Critical Cu content between (Cu,Ni)₆Sn₅ and Ni₃Sn₄

PROBLEM

Liquid Sn-0.3Cu, that is Sn with 0.3 % Cu by mass, lies on a Ni pad at 240 °C (T = 513.15 K). During the reaction the pad gives up a mass of Ni equal to r = 0.4 % of the original solder mass. Find the Cu content of the liquid at which (Cu,Ni)₆Sn₅ and Ni₃Sn₄ both coexist with it, and decide which compound this solder forms.

Premises

P1. Temperature and pressure are fixed. The solder and the Ni taken from the pad form a closed system in equilibrium, with a uniform liquid. The remaining pad metal is not a phase of this system; the pad enters through r.

P2. Three phases are admitted. They are the liquid, compound 1, which is (Cu(1−y)Ni(y))₆Sn₅ with a fixed y between 0 and 1, and compound 2, which is Ni₃Sn₄ and holds no Cu. Interface and strain energies are left out.

P3. Cu and Ni are Henrian solutes: μ_i = μ_i° + RT ln x_i, where x_i is the mole fraction in the liquid and R is the gas constant. The constant activity coefficient is absorbed in μ_i°.

P4. For the solvent, μ_Sn = μ_Sn° + RT ln a_Sn, with pure liquid Sn as the standard state. The activity a_Sn is set to 1, except in the last step of Part 5.

Conventions

The dissolution reactions, each for one formula unit, are

(Cu(1−y)Ni(y))₆Sn₅ → 6(1−y) Cu + 6y Ni + 5 Sn,
Ni₃Sn₄ → 3 Ni + 4 Sn.

For any liquid, their reaction quotients are

Q₁ = x_Cu^(6(1−y)) · x_Ni^(6y) · a_Sn⁵,   (1)
Q₂ = x_Ni³ · a_Sn⁴.   (2)

The dissolution products K₁(y) and K₂ are the values of Q₁ and Q₂ at saturation. They equal exp(−ΔG°/RT), with ΔG° the standard Gibbs energy of the dissolution concerned. Define the saturation ratios S₁ = Q₁/K₁ and S₂ = Q₂/K₂. Dissolving one mole of compound j changes the Gibbs energy by ΔG° + RT ln Q_j = RT ln S_j, so forming one mole from the liquid changes it by

ΔG_j = −RT ln S_j.   (3)

A compound with S_j > 1 therefore precipitates, and one with S_j < 1 dissolves. In equilibrium S_j = 1 for a compound that is present and S_j ≤ 1 for one that is absent.

The symbols z_Cu and z_Ni denote mole fractions in the whole system, solids included. A mole fraction in the liquid is turned into a mass fraction with the atomic masses M_i:

w_Cu = x_Cu M_Cu / [x_Cu M_Cu + x_Ni M_Ni + (1 − x_Cu − x_Ni) M_Sn],   (4)

and likewise for Ni.

Data

The atomic masses are M_Cu = 63.546 amu, M_Ni = 58.693 amu and M_Sn = 118.71 amu. The following are assumed parameters of a model system at this temperature:

2 Ni atoms per formula unit of compound 1, so that y = 1/3 and the compound is Cu₄Ni₂Sn₅,
K₁ = 2 × 10⁻¹⁴,
K₂ = 1 × 10⁻⁸.

Every threshold and verdict below belongs to this model. With y = 1/3 and a_Sn = 1 the quotients are Q₁ = x_Cu⁴ x_Ni² and Q₂ = x_Ni³.

1. A WRONG ATTEMPT

The argument in lines W1 to W5 is wrong, and so is its answer.

W1. Let w₀ be the Cu mass fraction of the original solder. The amounts of Cu, Sn and Ni stand in the ratio w₀/M_Cu : (1 − w₀)/M_Sn : r/M_Ni. Dividing by the sum gives z_Cu = 0.00554 and z_Ni = 0.00800.

W2. At the critical Cu content the liquid is saturated with compound 1:

x_Cu^(6(1−y)) · x_Ni^(6y) = K₁.

W3. The Ni content of the liquid is a free variable, set by what the pad has supplied. Hence x_Ni = z_Ni.

W4. Solving W2 for the Cu fraction gives the threshold

x_W = [K₁/z_Ni^(6y)]^(1/(6(1−y))) = (K₁/z_Ni²)^(1/4) = 0.00420,

which by (4) is 0.226 % Cu by mass.

W5. The solder has z_Cu = 0.00554, which exceeds x_W. Wrong answer: the critical content is 0.226 % Cu, the solder lies above it, and the product is (Cu,Ni)₆Sn₅ with no Ni₃Sn₄.

2. THE SYMPTOM

First sign: the threshold moves with the amount of Ni supplied.

The Gibbs phase rule gives C − P + 2 degrees of freedom for C components in P phases. With the three components Sn, Cu and Ni in the liquid and two compounds, there are 3 − 3 + 2 = 2. Fixing temperature and pressure uses both. The composition of a liquid that coexists with both compounds is thus determined, and adding Ni can change the amounts of the three phases but not that composition.

Line W4 fails this test. Repeating W1 to W4 for other amounts of Ni, and evaluating S₂ = z_Ni³/K₂ for each supposed liquid, gives:

r = 0.1 %:  z_Ni = 0.00201,  x_W = 0.00838,  S₂ = 0.816
r = 0.2 %:  z_Ni = 0.00402,  x_W = 0.00593,  S₂ = 6.49
r = 0.4 %:  z_Ni = 0.00800,  x_W = 0.00420,  S₂ = 51.3
r = 0.8 %:  z_Ni = 0.0159,  x_W = 0.00298,  S₂ = 401

From the first row to the last the supposed threshold falls by a factor of 2.81. As r tends to zero it grows without bound. Moreover K₂ appears nowhere in W4, so the supposed boundary between the two compounds would stay where it is however stable Ni₃Sn₄ were made.

Second sign: the liquid of the attempt is not in equilibrium with Ni₃Sn₄.

Coexistence requires S₂ = 1. The liquid of line W3 has S₂ = 51.3, and by (3) the formation of Ni₃Sn₄ from it has ΔG₂ = −16.8 kJ/mol. The compound that W5 declares absent would precipitate.

Letting compound 1 precipitate does not remove the contradiction. If q moles of Cu₄Ni₂Sn₅ form per mole of atoms in the system, they take up 11q moles of atoms, and the liquid is left with

x_Cu = (z_Cu − 4q)/(1 − 11q),   x_Ni = (z_Ni − 2q)/(1 − 11q).   (5)

Both fractions fall as q grows, so the condition x_Cu⁴ x_Ni² = K₁ has a single root with both fractions positive. It is q = 2.99 × 10⁻⁴, with x_Cu = 0.00436 and x_Ni = 0.00743. This liquid still has S₂ = 41.0. The state named in W5, liquid plus compound 1, is therefore not an equilibrium state.

3. THE FAULTY LINE

The fault is in W3: "The Ni content of the liquid is a free variable, set by what the pad has supplied."

Line W1 is correct as the composition of the whole system. Line W2 is correct as one of the conditions for coexistence. Line W4 follows from W2 and W3 without an error of algebra, and W5 inherits its number.

Line W2 is one equation in two unknowns. It describes a curve in the (x_Cu, x_Ni) plane, the saturation curve of compound 1. The liquid that coexists with both compounds is the point where this curve crosses the saturation curve of Ni₃Sn₄. Line W3 picks a different point on the curve, because it replaces the second saturation condition by a mass balance that leaves all the Ni in the liquid. With Ni₃Sn₄ present, Ni beyond the saturation value goes into the solid, and z_Ni is no longer the Ni fraction of the liquid.

The mended line reads:

W3 (mended). At the critical Cu content the liquid is also saturated with Ni₃Sn₄, so x_Ni³ = K₂.

4. THE MENDED DERIVATION

Step 1. Impose both saturation conditions.

With a_Sn = 1, the logarithms of S₁ = 1 and S₂ = 1 are

6(1−y) ln x_Cu + 6y ln x_Ni = ln K₁,
3 ln x_Ni = ln K₂.

These are two linear equations for ln x_Cu and ln x_Ni. Their determinant is 18(1−y), which is not zero for y < 1. There is thus one solution.

Step 2. Solve them.

The second equation fixes the Ni fraction at a value that will be called s:

s = K₂^(1/3).   (6)

Then s^(6y) = K₂^(2y), and the first equation becomes x_Cu^(6(1−y)) · K₂^(2y) = K₁. The critical Cu fraction is

x* = [K₁(y)/K₂^(2y)]^(1/(6(1−y))).   (7)

It contains both dissolution products and does not contain r. It holds under P1 to P4.

Step 3. Find which compound belongs to which side.

From (1) and (2) with a_Sn = 1,

S₁/S₂^(2y) = x_Cu^(6(1−y)) · K₂^(2y)/K₁,

since the factor x_Ni^(6y) cancels. By (7) this is

S₁ = (x_Cu/x*)^(6(1−y)) · S₂^(2y).   (8)

Suppose x_Cu < x*. Equilibrium demands S₂ ≤ 1, and (8) then gives S₁ < 1. Compound 1 is absent, and a solid in equilibrium with this liquid has to be Ni₃Sn₄.

Suppose x_Cu > x*. Equilibrium demands S₁ ≤ 1, and (8) then gives S₂ < 1. Ni₃Sn₄ is absent, and a solid in equilibrium with this liquid has to be (Cu,Ni)₆Sn₅.

Step 4. Write the competition as one reaction.

Forming one formula unit of compound 1 while dissolving 2y formula units of Ni₃Sn₄ gives

2y Ni₃Sn₄ + 6(1−y) Cu + (5 − 8y) Sn → (Cu(1−y)Ni(y))₆Sn₅.

Each side has 6y atoms of Ni, 6(1−y) atoms of Cu and 5 atoms of Sn. No dissolved Ni is consumed or released. By (3) and (8), the Gibbs energy of this conversion per mole of compound 1 is

ΔG_c = ΔG₁ − 2y ΔG₂ = −6(1−y) RT ln(x_Cu/x*).   (9)

It is independent of x_Ni, positive below x* and negative above x*.

Step 5. Insert the model's parameters.

For y = 1/3, equation (7) reads x* = (K₁/K₂^(2/3))^(1/4). Equations (6), (7) and (4) give

s = 0.00215, or 0.107 % Ni by mass,
x* = 0.00810, or 0.436 % Cu by mass.

Step 6. Find the state of the given solder.

The threshold refers to the liquid, and the growth of Ni₃Sn₄ removes Sn and Ni from the liquid while leaving the Cu in it. The comparison therefore needs a mass balance. Since z_Ni exceeds s, try the state liquid plus Ni₃Sn₄. Let m moles of Ni₃Sn₄ form per mole of atoms in the system, which leaves 1 − 7m moles of liquid. The Ni balance is

z_Ni = 3m + s(1 − 7m),

so that

m = (z_Ni − s)/(3 − 7s),   x_Cu = z_Cu/(1 − 7m).   (10)

The numbers are m = 0.00196 and x_Cu = 0.00562, or 0.302 % Cu by mass. Of the Ni that left the pad, the share 3m/z_Ni = 73.5 % is bound in Ni₃Sn₄. Line W3 had counted this Ni as dissolved.

This liquid has x_Cu < x*. With S₂ = 1, equation (8) gives

S₁ = (x_Cu/x*)⁴ = 0.232,

and (9) gives ΔG_c = +6.24 kJ/mol. The amount m is positive, the compound present is saturated, and the absent one is undersaturated. All the conditions of equilibrium are met.

Step 7. Exclude the other states.

Liquid without any solid has S₂ > 1, and so has liquid plus compound 1, as Part 2 showed. There remains the state with both compounds. Its liquid has the composition (x*, s), and the Cu and Ni balances are

z_Cu = 4q + x*(1 − 11q − 7m),
z_Ni = 2q + 3m + s(1 − 11q − 7m).

Eliminating m gives

q = [(3 − 7s)(z_Cu − x*) + 7x*(z_Ni − s)] / [(4 − 11x*)(3 − 7s) + 7x*(2 − 11s)].

This evaluates to q = −6.19 × 10⁻⁴. A negative amount of a phase is impossible, so the state is excluded. Liquid plus Ni₃Sn₄ is the equilibrium state of the model.

Step 8. Find the range of the verdict.

Let n_Cu and n_Sn be the amounts of Cu and Sn in the original solder. The liquid becomes saturated with Ni₃Sn₄ when the amount of Ni reaches s(n_Cu + n_Sn)/(1 − s), which corresponds to r = 0.107 %.

Further Ni forms Ni₃Sn₄, shrinks the liquid and raises its Cu fraction. That fraction reaches x* when the amount of liquid has fallen to n_Cu/x*. The Sn balance then gives the amount of Ni₃Sn₄ as

n₂ = [n_Sn − (1 − x* − s) n_Cu/x*]/4,

and the Ni balance gives the amount of Ni as 3n₂ + s n_Cu/x*. This corresponds to r = 11.7 %. Between these two values of r, the model solder holds Ni₃Sn₄ and no (Cu,Ni)₆Sn₅.

The state (10) does not involve K₁. At the given r and the assumed y and K₂, the verdict therefore stands for every K₁ above the quotient of that liquid, Q₁ = 4.64 × 10⁻¹⁵.

5. THE SIZE OF THE ERROR

In the threshold

Divide the result of W4 by (7) and use K₂ = s³:

x_W/x* = (s/z_Ni)^(y/(1−y)) = S₂^(−y/(3(1−y))),   (11)

where S₂ = z_Ni³/K₂ is the saturation ratio of the supposed liquid. The attempt gives too low a threshold when the inserted Ni fraction exceeds s, and too high a threshold when it is less than s. It agrees with (7) when the inserted fraction equals s.

For y = 1/3 the ratio is (s/z_Ni)^(1/2). Here the inserted Ni fraction is 3.72 times s, so

x_W/x* = 0.519.

The threshold in mole fraction is too low by 48 %. By mass, the attempt gives 0.226 % Cu in place of 0.436 % Cu, a shortfall of 0.21 percentage points.

In the verdict

For a Cu fraction between x_W and x*, the two thresholds name different compounds. Both z_Cu = 0.00554 and the final liquid value 0.00562 lie in this interval, so the slip reverses the answer for Sn-0.3Cu.

The attempt changes its own verdict where z_Cu = x_W, that is where z_Cu⁴ z_Ni² = K₁. This happens at r = 0.227 %. That value lies inside the range of Step 8, throughout which the equilibrium solid remains Ni₃Sn₄.

The Cu mole fraction of the equilibrium liquid is plotted against r, together with the thresholds x* and x_W, for Sn-0.3Cu at 240 °C with the assumed y, K₁ and K₂. The liquid stays below the constant x* = 0.00810 over the whole range shown, so compound 1 does not form. The supposed threshold x_W agrees with x* only at r = 0.107 %, where Ni₃Sn₄ first saturates, and has already fallen below the liquid's Cu fraction at the given r = 0.4 %.

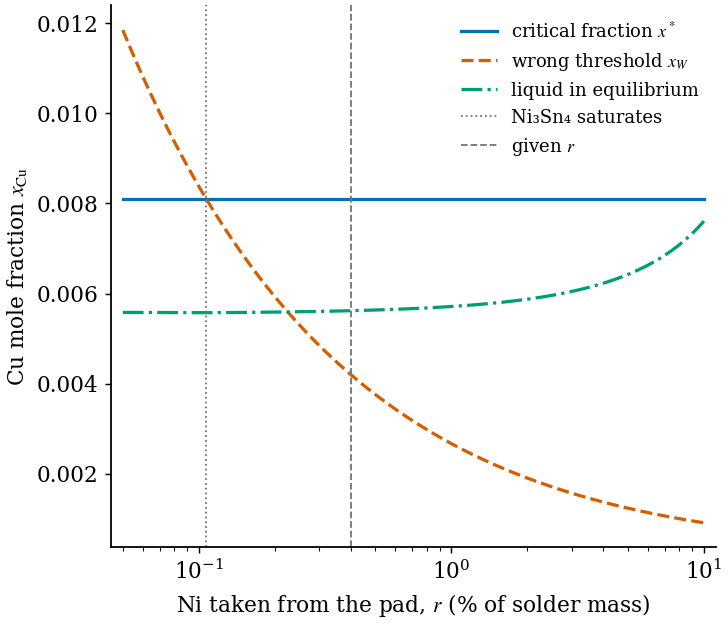

In the driving force

The test in W5 amounts to asking for the sign of ΔG₁ in a liquid of composition (z_Cu, z_Ni). By (3) and W4,

ΔG₁ = −6(1−y) RT ln(z_Cu/x_W) = −4.73 kJ/mol.

The negative sign says that compound 1 can form from that supersaturated liquid. The choice between the two compounds rests on ΔG_c, which by (9) is

ΔG_c = ΔG₁ + 2y RT ln S₂.

The term that the attempt omits is 2y RT ln S₂ = +11.2 kJ/mol. It is the Gibbs energy that the same 6y moles of Ni would release by forming Ni₃Sn₄. Adding it gives ΔG_c = +6.47 kJ/mol for that same liquid, so the omitted term changes the sign.

Compared with the premise of unit Sn activity

Keeping a_Sn in (1) and (2), the two saturation conditions give

x_Ni = s · a_Sn^(−4/3),
x_Cu = x* · a_Sn^(−(5−8y)/(6(1−y))),   (12)

with s and x* still defined by (6) and (7). For y = 1/3 the exponent in the second line is −7/12. For Henrian solutes the Gibbs–Duhem relation gives Raoult's law for the solvent, a_Sn = 1 − x_Cu − x_Ni. Solving this together with (12) for the root near 1 gives a_Sn = 0.9897 and a critical Cu fraction of 0.00815.

Setting a_Sn = 1 thus changes the threshold by less than 1 %: the value with Raoult's law is higher by 0.61 %. The slip in W3 lowers the threshold by 48 %.

ANSWER

Under P1 to P4, coexistence with Ni₃Sn₄ fixes the Ni fraction of the liquid at K₂^(1/3), and the critical Cu fraction is

x* = [K₁(y)/K₂^(2y)]^(1/(6(1−y))).

With the assumed parameters, x* = 0.00810, or 0.436 % Cu by mass. The liquid of the model Sn-0.3Cu solder on Ni at 240 °C lies below this content, and the compound that forms is Ni₃Sn₄.